SILICON BUDGET FOR THE AREA GAIN OF HEMISPHERICAL-GRAIN SILICON

STATEMENT

A flat amorphous silicon layer gives up a thickness h, and the silicon released forms equal hemispheres of radius r that stand with their flat faces on the remaining surface. With equal density of the amorphous and the crystalline silicon, the ratio G of the new surface area to the flat area is

G = 1 + (3/2)h/r.

Hemispheres that do not overlap satisfy

h ≤ πr/(3√3),

and therefore

G ≤ 1 + π/(2√3) = 1.907.

Both bounds are reached when the grains touch in a hexagonal lattice.

For grains of radius r = 40 nm formed from h = 20 nm of consumed silicon, the gain is G = 1.75. The bound on the consumed thickness at this radius is 24.2 nm, so the grains fit without overlap.

CONVENTIONS AND PREMISES

The consumed thickness h is the volume of amorphous silicon removed, divided by the projected area from which it is removed. It is not the initial thickness of the layer, which is taken to be larger than h. The removal lowers the whole surface evenly by h, including the places on which grains stand. The lowered surface is called the base plane.

All the removed silicon goes into the grains, and no silicon arrives from the gas or leaves during their formation. With equal densities, conservation of mass is then conservation of volume.

The grains are arranged periodically. A rectangle of area S is the repeat unit and holds N grains, so the number density is n = N/S. Two grains may touch, but their bases share no area. Their centres are thus at least 2r apart. A finite rectangle with N bases wholly inside it is included, because copies of it laid side by side form a periodic arrangement with the same n.

The coverage θ is the fraction of the base plane that lies under grains, θ = Nπr²/S. The area A of the new surface consists of the curved faces of the grains and the bare parts of the base plane. The gain is G = A/S.

FIRST DERIVATION: COUNTING GRAINS AND DIVIDING THE PLANE INTO POLYGONS

Step 1. Number of grains. At height z above the base plane a grain has a circular section of area π(r² − z²). Its volume is

V = ∫₀ʳ π(r² − z²) dz = 2πr³/3.

The volume balance NV = hS gives

n = N/S = (3/2)h/(πr³).

Step 2. Area. Each grain covers a disk of area πr² and adds a curved face of area 2πr². The new area is

A = S − Nπr² + 2Nπr² = S + Nπr².

Division by S gives G = 1 + nπr² = 1 + θ. With n from step 1,

θ = (3/2)h/r and G = 1 + (3/2)h/r.

Step 3. Polygons around the grains. Assign to each grain centre the points of the base plane that are nearer to it than to any other centre. The regions are the Voronoi polygons. Each is convex, and periodicity in two directions makes it bounded. Each side lies on the perpendicular bisector between two centres. Since the centres are at least 2r apart, the line of each side has a distance d ≥ r from the centre of its polygon.

Join the centre of a polygon to its corners. A side seen from the centre under the angle φ gives a triangle of height d. Let the rays to the two ends of the side make the angles a and b with the perpendicular to the side, where b − a = φ. The area of the triangle is

(d²/2)(tan b − tan a) = d² sin φ/[cos φ + cos(a + b)].

The denominator equals 2 cos a cos b and is positive. It is at most 1 + cos φ, so the area is at least

d² sin φ/(1 + cos φ) = d² tan(φ/2) ≥ r² tan(φ/2).

Step 4. Sum over all polygons. Let M be the number of sides, counted polygon by polygon within one repeat unit. The N polygons fill the area S, and the angles φ around each centre add up to 2π. The function tan is convex between 0 and π/2, so Jensen's inequality gives

S ≥ r² Σ tan(φ/2) ≥ r² M tan(πN/M).

Step 5. Bound on the number of sides. Identify opposite edges of the repeat rectangle, which turns it into a torus. Let the polygon network on it have K corners and E sides. Each polygon remains an open disk on the torus, because a copy of an interior point is nearer to the copied centre. Euler's relation for the torus is K − E + N = 0. At least three sides meet at each corner and each side has two ends, so K ≤ 2E/3. Hence

E = K + N ≤ 2E/3 + N, or E ≤ 3N.

Each side belongs to two polygons, so M = 2E ≤ 6N.

Put u = πN/M. Each polygon has at least three sides, so u lies between 0 and π/3. The derivative with respect to M, with M treated as a continuous variable, is

d[M tan(πN/M)]/dM = (sin u cos u − u)/cos² u.

It is negative because sin u cos u = sin(2u)/2 < u. The lower bound in step 4 thus falls as M grows, and its smallest value for M ≤ 6N is at M = 6N:

S ≥ 6Nr² tan(π/6) = 2√3 Nr².

Step 6. Bounds on coverage, silicon and gain. The last inequality gives

θ = Nπr²/S ≤ π/(2√3).

With θ = (3/2)h/r this becomes h ≤ πr/(3√3). With G = 1 + θ it becomes G ≤ 1 + π/(2√3). This completes the first derivation.

Step 6 is illustrated by the plot of G = 1 + (3/2)h/r against the consumed thickness h, with r held at 30, 40 and 60 nm. Each line meets the same bound, G = 1.907, at its own limit h = πr/(3√3), so larger grains need more silicon to reach it. The parts of the lines above the bound only continue the formula, since no arrangement of separate hemispheres exists there.

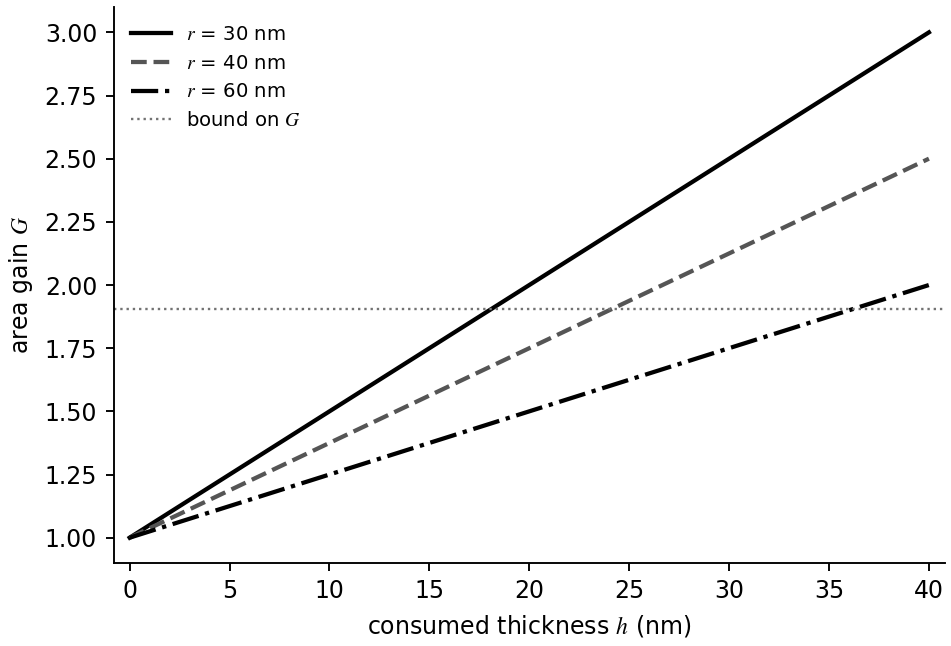

SECOND DERIVATION: FLUX THROUGH THE GRAIN SURFACE AND TRIANGLES BETWEEN CENTRES

Step 1. Curved area from volume. Place the origin at the centre of the flat face of one grain. Let x be the position vector and ν the outward unit normal. The field x has divergence three. On the curved face x·ν = r, and on the flat face x·ν = 0. The divergence theorem gives

V = rC/3,

where V is the volume of the grain and C the area of its curved face. Thus C/V = 3/r, with no need to know V or C separately.

Step 2. Flat area from curved area. Let B be the area of the flat face. A constant unit field normal to the base plane has divergence zero, so its outward flux through the curved face equals its inward flux through the flat face, which is B. At polar angle ϑ from the axis of the grain, the normal component on the curved face is cos ϑ, and a ring of that face has an area proportional to sin ϑ dϑ. Therefore

B/C = ∫ cos ϑ sin ϑ dϑ / ∫ sin ϑ dϑ = 1/2,

with both integrals from 0 to π/2.

Step 3. Area gain. Replacing a flat face by a curved one adds the area

C − B = C/2 = (3/2)V/r.

The sum of V over the repeat unit is the consumed volume hS. The total added area is (3/2)hS/r, and division of the new area by S gives

G = 1 + (3/2)h/r.

The relation C − B = B also shows that the added area equals the covered area. The coverage is θ = G − 1 = (3/2)h/r.

Step 4. Filling the gaps. For the bound, consider the disks on which the grains stand. If some point of the base plane is at least 2r from all centres, place an auxiliary disk of radius r there, together with its periodic copies. The copies do not overlap one another, because the same translations already separate the copies of an existing grain by at least 2r. Repeat this while such a point exists. The process ends, since disjoint disks of area πr² have to fit into the finite area S. The result has N′ ≥ N disks per repeat unit, and each point of the plane is less than 2r from some centre. The auxiliary disks serve the area count and carry no silicon.

Step 5. Triangles. Connect the centres by a periodic Delaunay triangulation, in which no centre lies inside the circumcircle of any triangle. Let a triangle have circumradius R. Its circumcentre has no centre nearer than R, so step 4 gives R < 2r.

Each side of the triangle is at least 2r long. Let α be the smallest angle. The law of sines for the opposite side gives 2R sin α ≥ 2r, so

sin α ≥ r/R > 1/2.

Thus α > π/6. The other angles are no smaller, so the largest angle γ is less than π − 2π/6 = 2π/3. As the largest of three angles with sum π, it is at least π/3. Hence sin γ ≥ √3/2. The two sides that enclose γ are at least 2r long, and the area of the triangle is at least

(1/2)(2r)(2r)(√3/2) = √3 r².

Step 6. Number of triangles and the bounds. The angles around the N′ centres add up to 2πN′. Each triangle contributes π, so there are 2N′ triangles per repeat unit. They fill the area S, which gives

S ≥ 2N′(√3 r²) ≥ 2√3 Nr².

The covered fraction obeys θ = Nπr²/S ≤ π/(2√3). Step 3 turns this into (3/2)h/r ≤ π/(2√3), or h ≤ πr/(3√3), and into G ≤ 1 + π/(2√3). This completes the second derivation.

THE BOUND IS REACHED

Place the centres in a hexagonal lattice of spacing s. The area per grain is (√3/2)s². At s = 2r it is 2√3 r², and the coverage is

πr²/(2√3 r²) = π/(2√3).

The consumed thickness is then

(2πr³/3)/(2√3 r²) = πr/(3√3).

A smaller h is obtained with a larger s. Hence each pair of positive r and h that obeys h ≤ πr/(3√3) has a non-overlapping arrangement, and the inequality is both necessary and sufficient for one to exist.

WORKED CASE

Take r = 40 nm and h = 20 nm. The coverage is 0.750, below the bound of 0.907. The number density is 1.49 × 10¹⁰ cm⁻². In a hexagonal lattice of this density the spacing is 88.0 nm, compared with a grain diameter of 80 nm. The smallest gap between the grains in that lattice is 7.97 nm.

The volume of the grains per unit projected area is h. The mean height of the new surface above the base plane is therefore also h, and the mean surface level remains at the original surface. The tops of the grains stand r − h = 20 nm above that level.

At fixed h, smaller grains give more area until they no longer fit. The smallest radius for h = 20 nm follows from the bound:

r = (3√3/π)h = 33.1 nm.

The table applies the result to several radii at this h. The coverage in the first row exceeds the bound, so no arrangement of separate hemispheres has that radius and that silicon budget.

Radius (nm) | Required density (cm⁻²) | Required coverage | Gain
30 | 3.54 × 10¹⁰ | 1 | no arrangement
40 | 1.49 × 10¹⁰ | 0.750 | 1.75
50 | 7.64 × 10⁹ | 0.600 | 1.60
60 | 4.42 × 10⁹ | 0.500 | 1.50

CONSEQUENCES FOR THE SILICON BUDGET

Silicon needed for a chosen gain. Solving for h gives h = 2r(G − 1)/3. At fixed gain the consumed thickness is proportional to the grain radius. Halving the radius halves the silicon needed, while the coverage and the greatest possible gain stay the same.

Growth at fixed number density. If a fixed number of grains grows as more silicon is consumed, r changes with h. The volume balance gives r = [(3/2)h/(πn)]^(1/3), and the gain becomes

G = 1 + πn[(3/2)h/(πn)]^(2/3).

Its derivative at fixed n is dG/dh = 1/r. At fixed r the derivative is 3/(2r), because n then rises in proportion to h. In the worked case the two slopes are 0.0250 nm⁻¹ at fixed density and 0.0375 nm⁻¹ at fixed radius. If the hexagonal lattice of the worked case grows at fixed density, its grains touch at a radius of 44.0 nm, after a total consumption of 26.6 nm.

Unequal densities. Let q be the density of the amorphous silicon divided by that of the grains. Conservation of mass replaces the volume balance by NV = qhS. The gain is then G = 1 + (3/2)qh/r, and the condition on the silicon is qh ≤ πr/(3√3). The upper bound on G does not change, because G = 1 + θ and the bound on θ contain no density.

WHAT EACH ROUTE ASSUMES

Both routes use the premises stated at the start: even removal from a flat layer, complete transfer of the silicon into the grains, equal density, equal hemispheres, bases in one plane without overlap, and a periodic arrangement.

The first route takes the volume and the curved area of a hemisphere separately and links them through the number of grains. Its packing bound rests on the Voronoi polygons, the convexity of the tangent, and Euler's relation on a torus. It works with the given grains and adds no disks.

The second route applies the divergence theorem to a grain. It uses the fact that the centre of the sphere lies in the base plane, which makes x·ν vanish on the flat face. It obtains the gain without the number density and without an explicit grain volume. Its packing bound rests on filling the gaps with auxiliary disks, the existence of a periodic Delaunay triangulation, and the angle sum of a plane triangle. It needs neither Euler's relation nor a convexity argument.